\section*{Linear stability diagram of a perpendicular free layer in field and current}

\subsection*{1. Model, conventions, result}

The free layer of a CoFeB/MgO junction is treated as a macrospin with unit vector $\mathbf m$, saturation magnetisation $M_s$ and volume $V$. Its easy axis is $z$. The reference layer is fixed and magnetised along the same axis.

\begin{itemize}
\item Fields are written as $B=\mu_0H$. $B$ is the total field along $+z$, external plus stray. $B_k=\mu_0H_k>0$ is the effective anisotropy field, demagnetisation included.
\item Energy:
\begin{equation}
E=-M_sV\left(B\,m_z+\tfrac12B_k m_z^2\right).
\label{energy}
\end{equation}
The effective field is $B_z\hat{\mathbf z}$ with $B_z=B+B_km_z$.
\item $\gamma>0$, $e>0$, and $\alpha>0$ is the Gilbert damping. The spin angular momentum is $\mathbf J=-S\mathbf m$ with $S=M_sV/\gamma$.
\item Positive current $I$ favours $\mathbf m=-\hat{\mathbf z}$. The efficiency $\eta>0$ is constant. The torque on $\mathbf J$ is
\begin{equation}
\mathbf N=\tau\left[\hat{\mathbf z}-\mathbf m(\mathbf m\cdot\hat{\mathbf z})\right],\qquad \tau=\frac{\eta\hbar I}{2e}.
\label{torque}
\end{equation}
\end{itemize}

Define the spin-transfer field $b=\tau/(M_sV)$ and the reduced variables
\begin{equation}
h=\frac{B}{B_k}=\frac{H}{H_k},\qquad i=\frac{b}{\alpha B_k}=\frac{I}{I_{c0}},\qquad I_{c0}=\frac{2e\,\alpha M_sVB_k}{\hbar\eta}.
\label{reduced}
\end{equation}

\textbf{Result.} The up state $\mathbf m=+\hat{\mathbf z}$ is asymptotically stable for $i<1+h$, the down state $\mathbf m=-\hat{\mathbf z}$ for $i>h-1$. Both are stable in the strip
\begin{equation}
|i-h|<1 .
\label{strip}
\end{equation}

\subsection*{2. Route A: eigenvalues at the poles}

Dividing \eqref{torque} by $-S$ gives the spin-transfer term in $\dot{\mathbf m}$. Since $\mathbf m\times(\mathbf m\times\hat{\mathbf z})=\mathbf m\,m_z-\hat{\mathbf z}$, the equation of motion is
\begin{equation}
\dot{\mathbf m}=-\gamma B_z\,\mathbf m\times\hat{\mathbf z}+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma b\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).
\label{llgs}
\end{equation}
Both poles $\mathbf m=s\hat{\mathbf z}$, $s=\pm1$, are equilibria, because $\mathbf m\times\hat{\mathbf z}=0$ there.

\textbf{Linearise.} Let $\psi=m_x+\mathrm j\,m_y$ with $\mathrm j^2=-1$. Near a pole $m_z=s+O(|\psi|^2)$. To first order the transverse parts, in complex notation, are
\begin{align}
\mathbf m\times\hat{\mathbf z}&\to-\mathrm j\psi, &
\mathbf m\times\dot{\mathbf m}&\to\mathrm js\dot\psi, &
\mathbf m\times(\mathbf m\times\hat{\mathbf z})&\to s\psi .
\end{align}
With $B_s=B+sB_k=B_k(h+s)$, equation \eqref{llgs} becomes
\begin{equation}
(1-\mathrm j\alpha s)\,\dot\psi=\gamma\,(sb+\mathrm jB_s)\,\psi .
\end{equation}

\textbf{Eigenvalue.} Put $\psi\propto e^{\lambda t}$ and multiply by $1+\mathrm j\alpha s$, using $s^2=1$:
\begin{equation}
\lambda_s=\frac{\gamma}{1+\alpha^2}\left[s(b-\alpha B_s)+\mathrm j(B_s+\alpha b)\right].
\end{equation}
Insert $b=\alpha B_ki$ and $B_s=B_k(h+s)$:
\begin{equation}
\operatorname{Re}\lambda_s=-\Gamma\left[1+s(h-i)\right],\qquad
\Gamma=\frac{\alpha\gamma B_k}{1+\alpha^2}>0 .
\label{growth}
\end{equation}

\textbf{Read off.} By Lyapunov's linearisation theorem an equilibrium is asymptotically stable if $\operatorname{Re}\lambda<0$ and unstable if $\operatorname{Re}\lambda>0$.
\begin{align}
s=+1:&\quad 1+h-i>0\ \Longleftrightarrow\ i<1+h,\\
s=-1:&\quad 1-h+i>0\ \Longleftrightarrow\ i>h-1.
\end{align}
Both hold together when $-1<i-h<1$, which is \eqref{strip}.

\subsection*{3. Route B: Lagrangian and one-dimensional flow}

This route uses generalised coordinates and needs neither \eqref{llgs} nor a linearisation. Let $\theta,\phi$ be the polar and azimuthal angles of $\mathbf m$. Take
\begin{equation}
L=-S\dot\phi\cos\theta-E(\theta),\qquad
\mathcal R=\tfrac12\alpha S\left(\dot\theta^2+\sin^2\theta\,\dot\phi^2\right),
\end{equation}
where $\mathcal R$ is the Rayleigh function of the damping. The momentum conjugate to $\phi$ is $-S\cos\theta=J_z$.

\textbf{Generalised forces of the current.} A rotation $\delta\phi$ is about $\hat{\mathbf z}$, so
\begin{equation}
Q_\phi=\mathbf N\cdot\hat{\mathbf z}=\tau\sin^2\theta .
\end{equation}
A rotation $\delta\theta$ is about $\hat{\boldsymbol\phi}$. Neither $\hat{\mathbf z}$ nor $\mathbf m$ has a component along $\hat{\boldsymbol\phi}$, hence $Q_\theta=0$.

\textbf{Equations of motion.} From
\begin{equation}
\frac{d}{dt}\frac{\partial L}{\partial\dot q}-\frac{\partial L}{\partial q}=-\frac{\partial\mathcal R}{\partial\dot q}+Q_q
\end{equation}
and $\partial E/\partial\theta=M_sVB_z\sin\theta$ follow
\begin{align}
\phi:&\quad -S\,\frac{d\cos\theta}{dt}=-\alpha S\sin^2\theta\,\dot\phi+\tau\sin^2\theta,\\
\theta:&\quad -S\sin\theta\,\dot\phi+M_sVB_z\sin\theta=-\alpha S\dot\theta .
\end{align}
Let $u=\cos\theta=m_z$, so that $\dot\theta/\sin\theta=-\dot u/(1-u^2)$. With $\tau/S=\gamma b$,
\begin{align}
\dot u&=(1-u^2)(\alpha\dot\phi-\gamma b),\label{uphi}\\
\dot\phi&=\gamma(B+B_ku)-\frac{\alpha\,\dot u}{1-u^2}.\label{phidot}
\end{align}

\textbf{Eliminate $\dot\phi$.} Substituting \eqref{phidot} in \eqref{uphi} and collecting $\dot u$ gives
\begin{equation}
(1+\alpha^2)\,\dot u=\gamma(1-u^2)\left[\alpha(B+B_ku)-b\right],
\end{equation}
or, in reduced variables,
\begin{equation}
\dot u=\Gamma(1-u^2)(u+h-i).
\label{flow}
\end{equation}
The right side is a polynomial in $u$ and extends to the poles, where $\theta,\phi$ are singular.

\textbf{Read off.} The squared distance from the up pole is $|\mathbf m-\hat{\mathbf z}|^2=2(1-u)$. The pole is therefore asymptotically stable when $\dot u>0$ for all $u$ just below 1.
\begin{itemize}
\item Up: if $i<1+h$, the last factor of \eqref{flow} is positive near $u=1$, and the pole attracts. If $i>1+h$, it is negative, and the pole repels. If $i=1+h$, the factor is $u-1<0$, and the pole repels.
\item Down: if $i>h-1$, the last factor is negative near $u=-1$, and the pole attracts. If $i<h-1$, it is positive, and the pole repels. If $i=h-1$, the factor is $u+1>0$, and the pole repels.
\end{itemize}
This is the result again, with the boundary lines excluded from the strip.

\textbf{Global picture.} For $|i-h|<1$ the flow has one further zero,
\begin{equation}
u^*=i-h .
\label{separator}
\end{equation}
Starts with $u>u^*$ end up, starts with $u<u^*$ end down. For $i-h\ge1$ every start except the up pole itself ends down; for $i-h\le-1$ every start except the down pole itself ends up.

\begin{center}
\begin{tabular}{lll}
Region & Up & Down\\ \hline
$i-h<-1$ & stable & unstable\\
$|i-h|<1$ & stable & stable\\
$i-h>1$ & unstable & stable
\end{tabular}
\end{center}

\textbf{Cross-check of the rates.} Near the up pole \eqref{flow} gives $1-u\propto e^{-2\Gamma(1+h-i)t}$. Since $1-u=|\psi|^2/2$ to leading order, $|\psi|$ changes at the rate $-\Gamma(1+h-i)$, in agreement with \eqref{growth}.

\subsection*{4. What each route assumes}

\textbf{Both routes.} A macrospin; field, easy axis and spin polarisation all along $z$; constant $B$ and $I$; no thermal torque; no field-like spin torque; $\alpha>0$. The factor $1+\alpha^2$ is positive and drops out of the boundaries, so small damping is not a premise.

\textbf{Route A.}
\begin{itemize}
\item It assumes small deviations from a pole and uses the linearisation theorem. It leaves the boundary lines, where $\operatorname{Re}\lambda=0$, undecided.
\item Axial symmetry lets the linear equation close in $\psi$ without $\psi^*$.
\item It needs the efficiency at the two poles alone. Suppose a smooth efficiency takes the values $\eta_+$ at $m_z=1$ and $\eta_-$ at $m_z=-1$, while $I_{c0}$ is still defined with $\eta$. Then $b$ in $\lambda_s$ is replaced by its value at the pole, and the conditions become
\begin{equation}
i\,\frac{\eta_+}{\eta}<1+h,\qquad i\,\frac{\eta_-}{\eta}>h-1 .
\end{equation}
The two boundaries are parallel if and only if $\eta_+=\eta_-$. The strip \eqref{strip} thus rests on equal efficiencies.
\end{itemize}

\textbf{Route B.}
\begin{itemize}
\item It assumes that damping derives from $\mathcal R$ and that the current acts through $Q_\phi$. Deviations may be of any size.
\item Axial symmetry removes $\phi$ from $L$, $\mathcal R$ and $Q_\phi$, which reduces the motion to one variable.
\item Constant $\eta$ at all angles makes the last factor of \eqref{flow} linear in $u$ with slope 1. In the strip this gives the single separating circle \eqref{separator}.
\end{itemize}

\subsection*{5. Junction with a stray field}

The reference layer adds a stray field $B_{\rm st}=$ 10 mT, taken uniform and along $+z$. Then $h=(B_{\rm ext}+B_{\rm st})/B_k$, and the bistable range of current is
\begin{equation}
I_{c0}\left(\frac{B_{\rm ext}+B_{\rm st}}{B_k}-1\right)<I<I_{c0}\left(\frac{B_{\rm ext}+B_{\rm st}}{B_k}+1\right).
\label{window}
\end{equation}
Its width $2I_{c0}$ does not depend on the stray field; its centre is shifted by $I_{c0}B_{\rm st}/B_k$.

Assumed model parameters: $B_k=$ 250 mT, $M_s=$ 1.0 × 10⁶ A/m, $\alpha=$ 0.01, $\eta=$ 0.6, a circular layer of diameter 40 nm and thickness 1.5 nm, and $\gamma=g\mu_B/\hbar$ with $g=$ 2. The numbers below belong to this model.

$B_{\rm ext}$ is varied in the plot of the two current limits from \eqref{window}, with the stray field fixed at 10 mT and the model parameters as above. The limits are parallel lines: between them both states are stable, above the strip only the down state, and below it only the up state. Where the lines cross $I=0$, they mark the ends of the bistable field window at zero current.

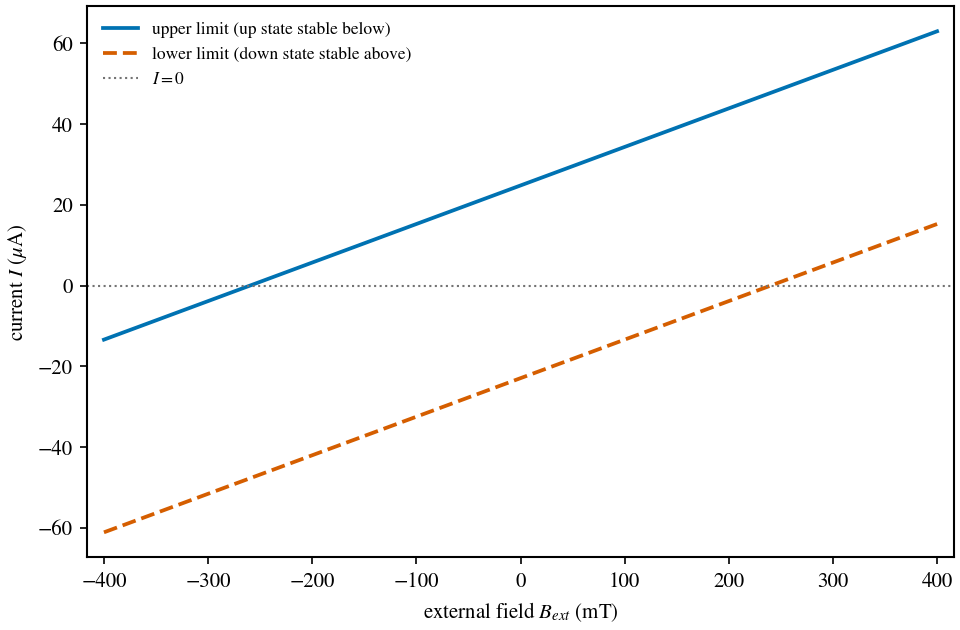

Equation \eqref{reduced} gives $I_{c0}=$ 23.9 $\mu$A. The stray field alone gives $h=$ 0.0400 and shifts the centre by 0.955 $\mu$A. From \eqref{window}:

\begin{center}
\begin{tabular}{rrr}
$B_{\rm ext}$ (mT) & lower limit ($\mu$A) & upper limit ($\mu$A)\\ \hline
$-$10 & −23.9 & 23.9\\
0 & −22.9 & 24.8\\
50 & −18.1 & 29.6
\end{tabular}
\end{center}

\begin{itemize}
\item An external field opposite and equal to the stray field makes the two limits symmetric.
\item At zero current the bistable window in external field runs from −260 mT to 240 mT.
\item At zero current and zero external field the separating circle lies at $m_z=-h=$ −0.0400. Area on the unit sphere is proportional to the interval of $m_z$, so the fraction $(1+h)/2=$ 0.520 of all directions relaxes to the up state.
\item A current of 30 $\mu$A at zero external field exceeds the upper limit. The up state is unstable, and by \eqref{growth} a small transverse deviation grows by a factor $e$ in $1/[\Gamma(i-1-h)]=$ 10.5 ns. Near the down state it decays by the same factor in $1/[\Gamma(1-h+i)]=$ 1.03 ns.
\end{itemize}